# Surface impedance of a metal with a specular surface: the two-beam model

A metal fills the half-space $z>0$. A field $E(z)e^{-i\omega t}$ along $x$ drives a current density $J(z)e^{-i\omega t}$ along $x$, and the magnetic field $H$ points along $y$. The surface impedance is $Z=E(0)/H(0)$. If electrons reflect specularly at $z=0$,

$$Z=-\frac{2i\omega\mu_0}{\pi}\int_0^\infty\frac{dq}{q^2-i\omega\mu_0\sigma_T(q,\omega)} ,$$

where $\sigma_T$ is the transverse conductivity of the unbounded metal. This page obtains $Z$ twice for a metal with two groups of electrons, once from the boundary-value problem and once from the integral. It then builds the Fermi sphere out of such pairs.

## Premises

- The response is linear, with one relaxation time $\tau$. We write $s=1-i\omega\tau$.
- The displacement current is left out.
- The surface reverses $v_z$ and keeps $v_x$ and $v_y$.
- The fields vanish as $z\to\infty$.

Faraday's law gives $E'=i\omega\mu_0H$ and Ampère's law gives $-H'=J$. Hence

$$E''=-i\omega\mu_0J,\qquad Z=i\omega\mu_0\,\frac{E(0)}{E'(0)} .$$

With the factor $e^{-i\omega t}$, an inductive surface has a negative imaginary part of $Z$. We write $Z=R-iX$.

## Two beams, solved directly

Let half of the electrons have $v_z=+\lambda/\tau$ and half $v_z=-\lambda/\tau$. Their current densities $j_\pm$ obey the Boltzmann equations

$$s\,j_\pm\pm\lambda j_\pm'=\tfrac12\sigma_0E,\qquad J=j_++j_- ,$$

where $\sigma_0$ is the static conductivity. Specular reflection means $j_+(0)=j_-(0)$.

With $D=j_+-j_-$, the sum and the difference of the two equations are

$$sJ+\lambda D'=\sigma_0E,\qquad sD+\lambda J'=0 .$$

Eliminating $D$ gives $s^2J-\lambda^2J''=s\sigma_0E$. The surface condition $D(0)=0$ becomes $J'(0)=0$.

For $E\propto e^{-\kappa z}$, Maxwell's equations give $J=i\kappa^2E/(\omega\mu_0)$, so

$$\lambda^2\kappa^4-s^2\kappa^2-i\omega\mu_0\sigma_0s=0 .$$

Let $\kappa_1$ and $\kappa_2$ be the roots with positive real part. The field is $E=A_1e^{-\kappa_1z}+A_2e^{-\kappa_2z}$. Since $J\propto E''$, the condition $J'(0)=0$ reads $\kappa_1^3A_1+\kappa_2^3A_2=0$. Taking $A_1=\kappa_2^3$ and $A_2=-\kappa_1^3$, we get

$$Z=-i\omega\mu_0\,\frac{\kappa_1^2+\kappa_1\kappa_2+\kappa_2^2}{\kappa_1\kappa_2(\kappa_1+\kappa_2)} .$$

This was derived for $\kappa_1\ne\kappa_2$ and extends to equal roots by continuity.

## The same answer from the integral

Continue the solution to $z<0$ by $E(-z)=E(z)$ and $j_\pm(-z)=j_\mp(z)$. The beam equations then hold on both sides. Because $j_+(0)=j_-(0)$, each beam is continuous at $z=0$, and the surface adds no source to these equations. The extended current therefore follows the extended field as in an unbounded metal.

With $E(q)=\int E(z)e^{-iqz}dz$, each beam gives $j_\pm(q)=\sigma_0E(q)/[2(s\pm i\lambda q)]$. Their sum is $J(q)=\sigma(q)E(q)$ with

$$\sigma(q)=\frac{\sigma_0s}{s^2+\lambda^2q^2} .$$

The extended field has a kink at $z=0$, where its slope jumps by $2E'(0^+)$. The transform of $E''$ without the kink is thus $-q^2E(q)-2E'(0^+)$, and Maxwell's equation yields

$$E(q)=-\frac{2E'(0^+)}{q^2-i\omega\mu_0\sigma(q)} .$$

Inverting the transform at $z=0$ and inserting $E(0)/E'(0^+)$ into $Z$ gives the integral at the top of the page. The argument applies to each pair $\pm v_z$ separately, so it also holds for any sum of pairs.

The denominator has no zero at real $q$. For $q\neq0$, a zero would need $i\sigma(q)$ to be real, but each beam contributes a positive real part to $\sigma$. At $q=0$, the denominator is $-i\omega\mu_0\sigma_0/s\ne0$.

For the two beams the integrand splits into partial fractions:

$$\frac{1}{q^2-i\omega\mu_0\sigma(q)}=\frac{1}{\kappa_2^2-\kappa_1^2}\left[\frac{\kappa_2^2}{q^2+\kappa_1^2}-\frac{\kappa_1^2}{q^2+\kappa_2^2}\right].$$

With $\int_0^\infty dq/(q^2+\kappa^2)=\pi/(2\kappa)$ for $\mathrm{Re}\,\kappa>0$, the integral reproduces the closed form of the direct solution.

## From two beams to the Fermi sphere

On a spherical Fermi surface, let $u=|v_z|/v_F$ and $l=v_F\tau$. A pair at $u$ has $\lambda=lu$. Its share of the static conductivity is $\tfrac32(1-u^2)\,du$, because the current along $x$ is weighted by $v_x^2$ averaged over the azimuth. Adding the pairs gives

$$\sigma_T=\frac{\sigma_0}{s}F\!\left(\frac{ql}{s}\right),\qquad F(a)=\frac32\int_0^1\frac{1-u^2}{1+a^2u^2}\,du=\frac{3}{2a^3}\left[(1+a^2)\arctan a-a\right].$$

For small $a$, $F=1-a^2/5+\dots$. The two-beam conductivity has the same $q^2$ term if $\lambda=l/\sqrt5$. We use this choice below.

Now measure wave numbers in units of

$$k=\left(\frac{3\pi\omega\mu_0\sigma_0}{4l}\right)^{1/3},\qquad x=\frac qk,\qquad A=\frac{kl}{1-i\omega\tau} .$$

The impedance of the sphere becomes

$$Z=\frac{\omega\mu_0}{k}\left(-\frac{2i}{\pi}\right)\int_0^\infty\frac{dx}{x^2-\frac{4iA}{3\pi}F(Ax)} .$$

Apart from the prefactor, $Z$ depends on the single complex number $A$. The two-beam model has the same form with $F(Ax)$ replaced by $1/(1+A^2x^2/5)$. Its roots are

$$\frac{\kappa_{1,2}^2}{k^2}=\frac{5}{2A^2}\left[1\pm\sqrt{1+\frac{16iA^3}{15\pi}}\right].$$

## The two limits

**Local limit, $|A|\to0$.** Here $F\to1$, and

$$Z=-\frac{i\omega\mu_0}{\kappa_0},\qquad \kappa_0^2=-\frac{i\omega\mu_0\sigma_0}{s},\qquad \mathrm{Re}\,\kappa_0>0 .$$

The two-beam model has the same limit.

**Extreme anomalous limit, $|A|\to\infty$ at fixed phase with $\mathrm{Re}\,A>0$.** Here $F(Ax)\to3\pi/(4Ax)$, that is, $\sigma_T\to3\pi\sigma_0/(4ql)$. The strip $x\sim1/|A|$, where this form does not hold, shrinks to zero width. The denominator grows there, so the strip drops out. What remains is

$$\int_0^\infty\frac{x\,dx}{x^3-i}=\frac{2\pi}{3\sqrt3}\,e^{i\pi/6} .$$

Inserting $k$ gives

$$Z=\frac{2}{3\sqrt3}\,\frac{\omega\mu_0}{k}\,(1-i\sqrt3)=\frac89\left(\frac{\sqrt3\,\mu_0^2\omega^2l}{16\pi\sigma_0}\right)^{1/3}(1-i\sqrt3) .$$

The ratio $l/\sigma_0$ does not contain $\tau$, so neither does this impedance.

The two-beam model departs from the sphere in this limit. Its roots satisfy $\kappa_1^2\kappa_2^2/k^4=-20i/(3\pi A)$, while $(\kappa_1^2+\kappa_2^2)/k^2=5/A^2$ falls off faster than $\kappa_1\kappa_2/k^2$. Therefore

$$|Z|\to\frac{\omega\mu_0}{k}\left(\frac{3\pi|A|}{80}\right)^{1/4},$$

which grows without bound as $|A|$ increases at fixed $\omega\mu_0/k$. A single pair has $\sigma\propto q^{-2}$ at large $q$. The $q^{-1}$ law of the sphere comes from pairs with $u\lesssim|s|/(ql)$, which move nearly parallel to the surface. The two-beam model thus shows the integral formula in closed form, while the cube-root law needs the continuum of angles.

## Numbers: warm and cold metal at 1 THz

Take a model free-electron metal with an assumed density of 6 × 10²⁸ m⁻³ and the free-electron mass. Then $v_F=\hbar(3\pi^2n)^{1/3}/m$ is 1.40 × 10⁶ m/s, and $\sigma_0=ne^2\tau/m$. Temperature enters through the relaxation time, assumed to be 4 × 10⁻¹⁴ s at 300 K and 4 × 10⁻¹² s at 4 K.

The frequency $\omega/2\pi$ is 10¹² s⁻¹ in the first two cases. The third case is the cold metal at 5 × 10¹⁰ s⁻¹.

| Quantity | Warm, 1 THz | Cold, 1 THz | Cold, lower frequency |
|---|---|---|---|
| $l$ (nm) | 56.1 | 5610 | 5610 |
| $1/k$ (nm) | 35.5 | 35.5 | 96.2 |
| $\omega\tau$ | 0.251 | 25.1 | 1.26 |
| $\lvert A\rvert$ | 1.53 | 6.29 | 36.3 |

The impedances $Z=R-iX$ follow from the formulas above. Each entry lists $R$ and then $X$, in ohms.

| Model | Warm, 1 THz | Cold, 1 THz | Cold, lower frequency |
|---|---|---|---|
| Local limit | 0.213; 0.274 | 0.00341; 0.171 | 0.00319; 0.00914 |
| Two beams | 0.215; 0.299 | 0.155; 0.218 | 0.0317; 0.0452 |
| Fermi sphere | 0.216; 0.294 | 0.0888; 0.216 | 0.0147; 0.0261 |
| Extreme anomalous limit | 0.108; 0.187 | 0.108; 0.187 | 0.0146; 0.0253 |

## Reading the tables

**Crossover.** The warm metal has $|A|$ between 1 and 2 at 1 THz, so it lies between the two limits. Its sphere impedance differs from the local value by 5.50 % and from the extreme anomalous value by 41.7 %, both relative to $|Z|$ of the sphere.

**Cooling.** In the local formula, cooling at 1 THz divides $R$ by 62.6. For the sphere, it divides $R$ by the smaller factor 2.43. By Poynting's theorem, the absorbed power per area is $\tfrac12R|H(0)|^2$, so the same factors apply to the absorption at fixed surface field $H(0)$.

Relaxation time $\tau$ runs along the horizontal axis of the plot, which shows $R$ for the three models at a fixed frequency $\omega/2\pi$ of 10¹² s⁻¹ and a fixed density of 6 × 10²⁸ m⁻³. The curves lie close together at short $\tau$, but at the right edge, which is the cold metal, the local value has fallen far below that of the sphere. The two-beam model also stays well above the local value there, but it overestimates the resistance of the sphere.

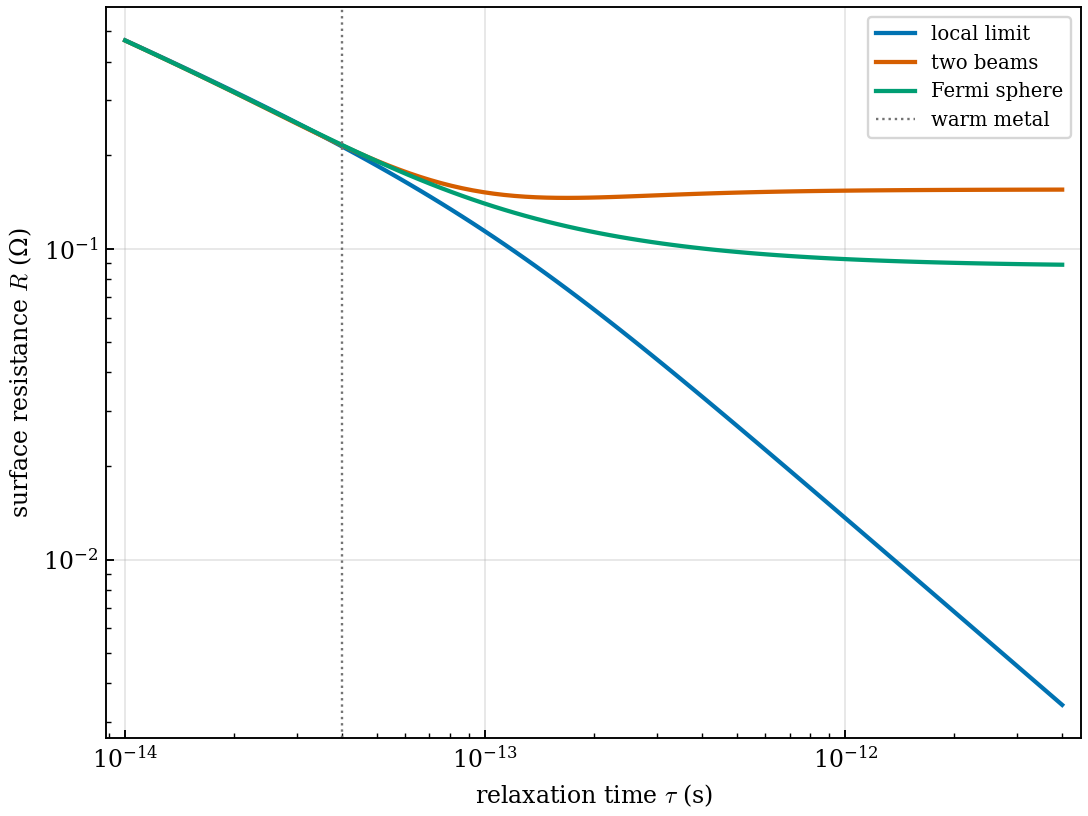

**A ceiling on the anomaly.** Since $|1-i\omega\tau|>\omega\tau$, the parameter obeys $|A|<kv_F/\omega$. In this model, the bound at 1 THz is 6.29. A longer relaxation time cannot raise $|A|$ above it. Because $k\propto\omega^{1/3}$, the bound scales as $\omega^{-2/3}$, and a lower frequency raises it.

**Approach to the cube-root law.** For the cold metal, the sphere differs from the extreme anomalous value by 16.1 % at 1 THz and by 2.48 % at the lower frequency, relative to $|Z|$ of that limit. The lower frequency has the larger $|A|$ and the smaller deviation.